\section*{Undercut front in a two-rate resist stack}

\textbf{Conventions for all problems.} A bilayer resist lies on an insoluble substrate. The interface between the layers is the plane $z=0$, with $z$ pointing upward. The upper layer fills $0<z<h$ and the lower layer lies below $z=0$. At time $t=0$ a trench with a vertical wall at $x=0$ is open through both layers. Resist fills $x>0$, and developer fills the trench and covers the top face $z=h$. All shapes are independent of the third coordinate.

The developer has uniform concentration. It removes the upper layer at the rate $R_1$ and the lower layer at the rate $R_2>R_1$, each along the local surface normal. Both rates are constant in time and independent of direction. Huygens' construction then applies: a resist point is dissolved at time $t$ if a path from the initial developer surface reaches it within $t$, where the path is travelled at $R_1$ in the upper layer and at $R_2$ in the lower layer. Times are limited to $t<h/R_1$. The angle $\theta$ is the acute angle between the dissolution front in the upper layer and the interface.

\subsection*{Problem 1: Opening of the interface}

Find the time at which developer reaches the interface point $(x,0)$ from the trench. Show that attack through the upper layer does not bring this time forward.

\textbf{Solution.} The straight path along the lower side of the interface has length $x$ and is travelled at $R_2$. It takes the time
\begin{equation}
t_0(x)=\frac{x}{R_2}.
\label{eq:open}
\end{equation}
Any other path from the trench wall to $(x,0)$ has a length of at least $x$, and no part of it is travelled faster than $R_2$. Its time is therefore at least $x/R_2$.

A path that starts on the top face must cross the whole upper layer, which takes at least $h/R_1$. This exceeds every time considered. At time $t$ the interface is thus open for $0<x<R_2t$ and closed beyond. The opening runs along the underside of the upper layer at the speed $R_2$.

\subsection*{Problem 2: First arrival from below}

A point $(x,z)$ of the upper layer can be reached from any interface point $(s,0)$ with $s\ge 0$, once that point is open. Find the value of $s$ that gives the earliest arrival, and find the arrival time.

\textbf{Solution.} Within the upper layer the fastest path is straight. With the distance $d=\sqrt{(x-s)^2+z^2}$, the arrival time by way of $s$ is
\begin{equation}
\tau(s)=\frac{s}{R_2}+\frac{d}{R_1}.
\label{eq:tau}
\end{equation}
Its derivatives are
\begin{equation}
\tau'(s)=\frac{1}{R_2}-\frac{x-s}{R_1 d},\qquad
\tau''(s)=\frac{z^2}{R_1 d^3}>0 .
\label{eq:deriv}
\end{equation}
A zero of $\tau'$ is therefore the minimum. It requires
\begin{equation}
\frac{x-s}{d}=\frac{R_1}{R_2}.
\label{eq:ray}
\end{equation}
The left side is the sine of the angle between the path and the $z$ axis. Call this angle $\theta$ for now; Problem 3 shows that it is also the front angle. Then $x-s=z\tan\theta$ and $d=z/\cos\theta$, so the earliest path starts at
\begin{equation}
s^*=x-z\tan\theta .
\label{eq:sstar}
\end{equation}
This start lies on the interface of the resist if $x\ge z\tan\theta$. Inserting it in (\ref{eq:tau}) gives
\begin{equation}
T(x,z)=\frac{x}{R_2}-\frac{z\tan\theta}{R_2}+\frac{z}{R_1\cos\theta}.
\end{equation}
With $1/R_2=\sin\theta/R_1$, the two terms in $z$ combine to $z(1-\sin^2\theta)/(R_1\cos\theta)$, and hence
\begin{equation}
T(x,z)=\frac{x}{R_2}+\frac{z\cos\theta}{R_1}.
\label{eq:T}
\end{equation}

The premise $R_2>R_1$ enters through (\ref{eq:ray}). If $R_1\ge R_2$, then $1/R_2\ge 1/R_1>(x-s)/(R_1d)$ for $z>0$, so $\tau'$ is positive for every $s$. The earliest path then starts at the trench edge $s=0$, and no steady front of the kind found here forms.

\subsection*{Problem 3: Shape and angle of the front}

Use the arrival time to find the front in the upper layer at time $t$. Show that it is steady in a frame that moves with the opening, and find its angle with the interface.

\textbf{Solution.} The front is the set of points with $T(x,z)=t$. Solving (\ref{eq:T}) for $z$ gives
\begin{equation}
z=\frac{R_1}{R_2\cos\theta}\,(R_2t-x)=(R_2t-x)\tan\theta .
\label{eq:front}
\end{equation}
This is a straight line that meets the interface at $x=R_2t$, the tip of the opening. In the moving coordinate $\xi=x-R_2t$ it reads $z=-\xi\tan\theta$, which does not contain the time. The front is therefore steady in that frame.

Its slope is $-\tan\theta$, so the acute angle between front and interface is the same $\theta$ that the path makes with the $z$ axis. By (\ref{eq:ray}),
\begin{equation}
\sin\theta=\frac{R_1}{R_2}.
\label{eq:result}
\end{equation}
The equality of the two angles expresses that the path is perpendicular to the front. For $R_1/R_2\to 0$ the front lies flat along the interface, and for $R_1/R_2\to 1$ it stands upright.

\subsection*{Problem 4: Sine or tangent?}

A candidate argues as follows. The column of upper resist above $x$ is exposed from below at $x/R_2$ and then dissolves vertically at $R_1$, so that $\tan\theta=R_1/R_2$. Test this answer and the result (\ref{eq:result}) against the premise that the front advances at $R_1$ along its normal.

\textbf{Solution.} A front $z(x,t)$ has the normal speed
\begin{equation}
v_n=\frac{\partial z/\partial t}{\sqrt{1+(\partial z/\partial x)^2}} .
\label{eq:vn}
\end{equation}
The candidate's front is $z=R_1(t-x/R_2)$. It has $\partial z/\partial t=R_1$ and $\partial z/\partial x=-R_1/R_2$, so
\begin{equation}
v_n=\frac{R_1}{\sqrt{1+(R_1/R_2)^2}}<R_1 .
\end{equation}
The premise is violated: this front is too slow. The column argument leaves out the attack from neighbouring columns that were opened earlier.

The front (\ref{eq:front}) has $\partial z/\partial t=R_2\tan\theta$ and $\partial z/\partial x=-\tan\theta$. Hence
\begin{equation}
v_n=R_2\tan\theta\cos\theta=R_2\sin\theta=R_1 ,
\end{equation}
as required. At fixed $x$ this front rises at the rate $R_2\tan\theta=R_1/\cos\theta$, which is faster than $R_1$ because the front is inclined.

How far does the candidate's angle fall short of the true front angle? The plot shows both angles against the rate ratio $R_1/R_2$, the true one from (\ref{eq:result}) and the candidate's from $\tan\theta=R_1/R_2$. They nearly agree at small ratios and separate as the ratio grows: toward $R_1/R_2=1$ the true front becomes upright at 90$^\circ$, while the candidate's angle only approaches 45$^\circ$.

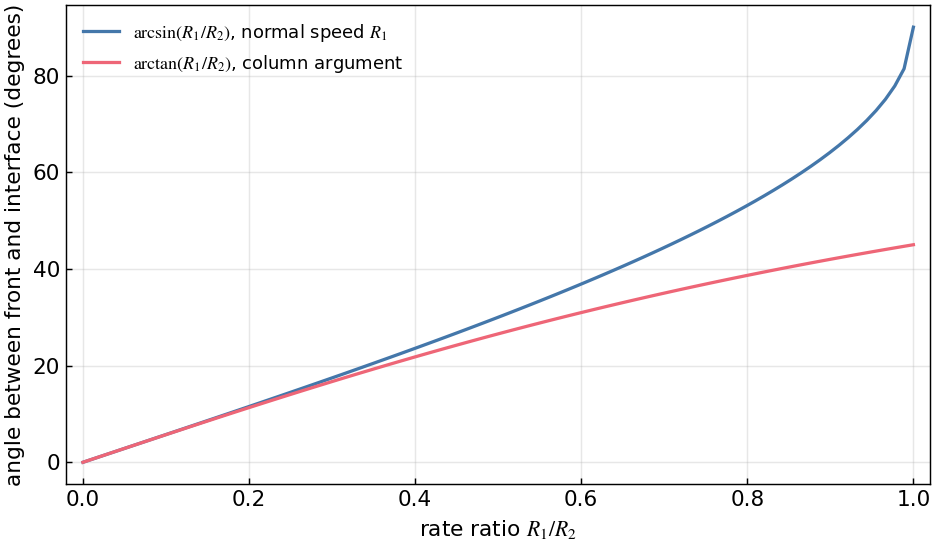

\subsection*{Problem 5: Complete profile of the upper layer}

The trench wall and the top face of the upper layer dissolve as well. Find the point where the receding wall meets the undercut front, the length of the overhang, and the time for which a vertical part of the wall survives.

\textbf{Solution.} Attack from the trench wall reaches $(x,z)$ at $x/R_1$. It comes at the same time as attack from below if
\begin{equation}
\frac{x}{R_1}=\frac{x}{R_2}+\frac{z\cos\theta}{R_1},
\qquad\mathrm{or}\qquad
x(1-\sin\theta)=z\cos\theta .
\end{equation}
Since $(1-\sin\theta)/\cos\theta=\tan(\pi/4-\theta/2)$, the corner between wall and undercut front moves along a straight line through the trench edge. At time $t$ it is at
\begin{equation}
x_c=R_1t,\qquad z_c=R_1t\,\tan\left(\frac{\pi}{4}-\frac{\theta}{2}\right).
\label{eq:corner}
\end{equation}

The condition $x\ge z\tan\theta$ from Problem 2 must hold on the whole undercut front. At the corner it requires $\cos^2\theta\ge\sin\theta(1-\sin\theta)$. Division by $1-\sin\theta$ turns this into $1+\sin\theta\ge\sin\theta$, which is true. Toward the tip $x$ grows and $z$ falls, so the condition holds there too. Points with $x<z\tan\theta$ are reached from the interface at $\sqrt{x^2+z^2}/R_1$ at the earliest, with $s=0$. This is not earlier than $x/R_1$, so attack from below does not determine their removal.

The overhang reaches from the wall at $R_1t$ to the tip at $R_2t$. Its length $b$, and the corner height expressed through it by (\ref{eq:front}), are
\begin{equation}
b=(R_2-R_1)t,\qquad z_c=b\tan\theta .
\label{eq:overhang}
\end{equation}
The top face has dropped to $h-R_1t$. The vertical part of the wall therefore has the height
\begin{equation}
\ell=h-R_1t-z_c ,
\label{eq:lip}
\end{equation}
and with (\ref{eq:corner}) it vanishes at
\begin{equation}
t_c=\frac{h}{R_1\left[1+\tan(\pi/4-\theta/2)\right]} .
\label{eq:tc}
\end{equation}
This is earlier than $h/R_1$, so the time limit set at the start is respected up to $t_c$.

\subsection*{Problem 6: Effect of developer concentration}

Let the rates follow power laws in the developer concentration $c$,
\begin{equation}
R_i(c)=R_i(c_A)\left(\frac{c}{c_A}\right)^{n_i},\qquad i=1,2,
\label{eq:power}
\end{equation}
with $n_1\neq n_2$ and a reference concentration $c_A$. Find $\theta(c)$, its sensitivity to $c$, and the concentration that produces a required angle.

\textbf{Solution.} Insertion in (\ref{eq:result}) gives, as long as the right side is below 1,
\begin{equation}
\sin\theta(c)=\frac{R_1(c_A)}{R_2(c_A)}\left(\frac{c}{c_A}\right)^{n_1-n_2}.
\label{eq:thetac}
\end{equation}
The angle depends on the difference of the exponents. A common factor in both rates changes the development time and leaves the angle as it is. Differentiation with respect to $\ln c$ gives $\cos\theta\,d\theta/d\ln c=(n_1-n_2)\sin\theta$, so
\begin{equation}
\frac{d\theta}{d\ln c}=(n_1-n_2)\tan\theta ,
\label{eq:sens}
\end{equation}
with $\theta$ in radians. Solving (\ref{eq:thetac}) for the concentration gives
\begin{equation}
c=c_A\left[\frac{R_2(c_A)\sin\theta}{R_1(c_A)}\right]^{1/(n_1-n_2)} .
\label{eq:inverse}
\end{equation}

\subsection*{Problem 7: Bilayer resist in TMAH at two concentrations}

Two identical model bilayers are developed in aqueous tetramethylammonium hydroxide (TMAH), one at $c_A=$ 2.38 and the other at $c_B=$ 1.60 per cent by mass. The upper layer is $h=$ 100 nm thick. Each development stops when the overhang is $b=$ 60 nm long.

The rates follow (\ref{eq:power}) with assumed parameters: at $c_A$ the upper layer dissolves at 2 nm/s and the lower layer at 8 nm/s, and the exponents are $n_1=$ 4 and $n_2=$ 2. The numerical results belong to this model.

(a) Find the front angle and the profile for both concentrations. (b) Find the concentration that gives a front angle of 10$^\circ$.

\textbf{Solution.} (a) The power laws give the rates at $c_B$: 0.409 nm/s in the upper layer and 3.62 nm/s in the lower one. In both developers $R_1<R_2$, so (\ref{eq:result}) applies:
\begin{equation}
\theta_A=\arcsin\frac{R_1(c_A)}{R_2(c_A)},\qquad
\theta_B=\arcsin\frac{R_1(c_B)}{R_2(c_B)} .
\end{equation}
The development time follows from (\ref{eq:overhang}) as $t=b/(R_2-R_1)$. The corner height is $b\tan\theta$, the wall height comes from (\ref{eq:lip}), and the time limit from (\ref{eq:tc}).

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & at $c_A$ & at $c_B$ \\
\hline
Rate ratio $R_1/R_2$ & 0.250 & 0.113 \\
Front angle $\theta$ (degrees) & 14.5 & 6.49 \\
Development time $t$ (s) & 10 & 18.7 \\
Wall recession $R_1t$ (nm) & 20 & 7.64 \\
Corner height $z_c$ (nm) & 15.5 & 6.82 \\
Wall height $\ell$ (nm) & 64.5 & 85.5 \\
Time limit $t_c$ (s) & 28.2 & 129 \\
\hline
\end{tabular}
\end{center}

Both development times are shorter than their limits $t_c$, so the profile of Problem 5 holds in both cases. For the same overhang the weaker developer takes longer, gives the smaller front angle and leaves the taller vertical wall. The smaller angle and the taller wall follow from $n_1>n_2$: dilution slows the upper layer by a larger factor than the lower one, which lowers $R_1/R_2$. The longer time follows from the smaller difference $R_2-R_1$ at $c_B$.

The sensitivity (\ref{eq:sens}) at $c_A$ shows how strongly the angle responds to the concentration. To first order, a relative rise of 1 per cent in $c$ increases the angle by 0.296 degrees.

(b) Equation (\ref{eq:inverse}) with $\theta=$ 10$^\circ$ gives $c=$ 1.98 per cent by mass. This lies between $c_B$ and $c_A$, in agreement with the required angle lying between $\theta_B$ and $\theta_A$.